\section*{The floating potential of a particle that is not alone}

Place a sphere of radius $a$ in a collisionless plasma of Maxwellian electrons and singly charged positive ions, with densities $n_e,n_i$, temperatures $T_e,T_i$ and masses $m_e,m_i$. The sphere absorbs whatever hits it, emits nothing and carries a uniformly spread charge $-Ze$, treated as continuous. Its potential $\phi<0$ is measured from the surrounding plasma. Define $y=-e\phi/kT_e$ and $\tau=T_i/T_e$. For $a$ much smaller than the Debye length $\lambda$, where $\lambda^{-2}=(e^2/\epsilon_0k)(n_e/T_e+n_i/T_i)$,
\begin{equation}\label{eq:charge}
-Ze=4\pi\epsilon_0a\phi .
\end{equation}

Assume orbital-motion-limited collection: no intermediate barrier turns back an orbit that could reach the surface. Conservation of energy and angular momentum then gives a charge $q$ of mass $m$ and initial speed $v$ the cross section $\pi a^2(1-2q\phi/mv^2)$ where this is positive, and zero otherwise. Averaging over the Maxwellians gives the collection rates
\begin{equation}\label{eq:rates}
\nu_e=4\pi a^2n_e\sqrt{\frac{kT_e}{2\pi m_e}}\,e^{-y},\qquad
\nu_i=4\pi a^2n_i\sqrt{\frac{kT_i}{2\pi m_i}}\left(1+\frac{y}{\tau}\right).
\end{equation}
The sphere floats when they are equal:
\begin{equation}\label{eq:balance}
\frac{n_e}{n_i}\,e^{-y}=\sqrt{\frac{\tau m_e}{m_i}}\left(1+\frac{y}{\tau}\right).
\end{equation}

\medskip\noindent\textbf{Predict.} Which step comes next, and why does it need an isolated particle?

\medskip
One sphere in an unbounded plasma leaves the distant densities unchanged, so quasineutrality sets $n_e=n_i$. The isolated value $y_0$ therefore obeys
\begin{equation}\label{eq:isolated}
e^{-y_0}=\sqrt{\frac{T_im_e}{T_em_i}}\left(1+y_0\frac{T_e}{T_i}\right).
\end{equation}

\subsection*{Dropping isolation}

Add identical spheres at number density $n_d$, with $\lambda\ll n_d^{-1/3}$. Keep the temperatures fixed, and assume that \eqref{eq:charge} and \eqref{eq:rates} hold for each sphere, with $n_e,n_i$ now the mean densities. Quasineutrality becomes $n_i=n_e+Zn_d$, so
\begin{equation}\label{eq:P}
\frac{n_e}{n_i}=1-Py,\qquad P=\frac{4\pi\epsilon_0a\,kT_e}{e^2}\,\frac{n_d}{n_i}.
\end{equation}

\medskip\noindent\textbf{Predict.} Does each sphere gain or lose electrons as $P$ grows?

\medskip
Insert \eqref{eq:P} into \eqref{eq:balance} and take logarithms:
\begin{equation}\label{eq:full}
\ln(1-Py)-y-\ln\left(1+\frac{y}{\tau}\right)=\frac12\ln\frac{\tau m_e}{m_i}.
\end{equation}
For $0<y<1/P$ the left side decreases with both $P$ and $y$, while the right side is constant. Raising $P$ thus lowers $y$: each sphere loses electrons.

\medskip\noindent\textbf{Predict.} Put $y=y_0+\delta y$ with $Py_0\ll1$. Which three first-order terms appear?

\medskip
They come from electron depletion, the Boltzmann factor and ion attraction, in that order:
\begin{equation}
-Py_0-\delta y-\frac{\delta y}{y_0+\tau}=0 .
\end{equation}
Since $Z$ is proportional to $y$, the first correction is
\begin{equation}\label{eq:shift}
\frac{\delta Z}{Z_0}=\frac{\delta y}{y_0}=-P\,\frac{y_0+\tau}{1+y_0+\tau}.
\end{equation}

\subsection*{Its size in an argon etch plasma}

Model a silica particle of diameter $100$~nm as such a sphere, with $kT_e=3$~eV and $m_i=39.95$~amu. Assume $T_i=300$~K, $n_i=10^{10}\,\mathrm{cm^{-3}}$ and $n_d=10^{6}\,\mathrm{cm^{-3}}$. The Debye length at $n_e=n_i$ is $11.9\,\mu\mathrm{m}$, between the radius and the spacing of $100\,\mu\mathrm{m}$.

Equation~\eqref{eq:isolated} gives $y_0=2.36$, hence $\phi_0=-7.08$~V and $Z_0=246$. With $P=0.0104$, the first-order electron depletion $Py_0$ is $2.46$\,\%.

\medskip\noindent\textbf{Predict.} Does the charge fall by the same percentage?

\medskip
It falls by less. Equation~\eqref{eq:shift} gives a decrease of $0.732$\,\%, or $1.8$ elementary charges, and the potential rises by $51.8$~mV. Solving \eqref{eq:full} numerically gives a decrease of $0.735$\,\%. To first order, the model particle's charge stays within one percent of its isolated value for $n_d$ up to $1.4 \times 10^{6}\,\mathrm{cm^{-3}}$.

Comparing the first-order charge loss \eqref{eq:shift} with the full solution of \eqref{eq:full} as $n_d$ varies, for the same particle and temperatures and $n_i=10^{10}\,\mathrm{cm^{-3}}$, shows that the two stay close until $P$ approaches $1$, which it reaches at $n_d=9.6 \times 10^{7}\,\mathrm{cm^{-3}}$. The full loss $1-Z/Z_0$ lies below the electron depletion $Py$ throughout, and both level off as the electrons run out, while the first-order line keeps rising. At these highest densities the spacing is no longer large compared with $\lambda$, so the curves there only extrapolate the model.

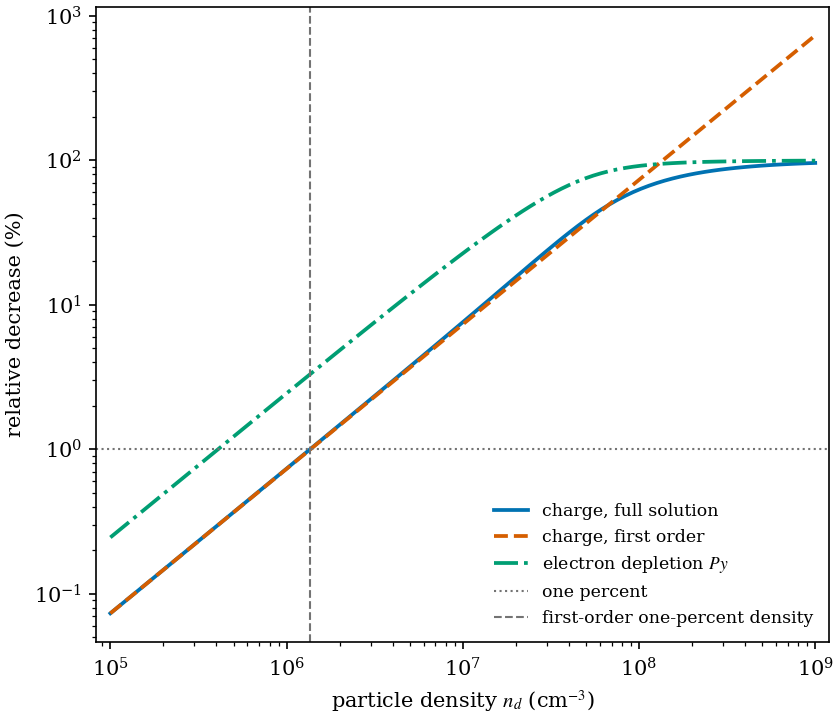

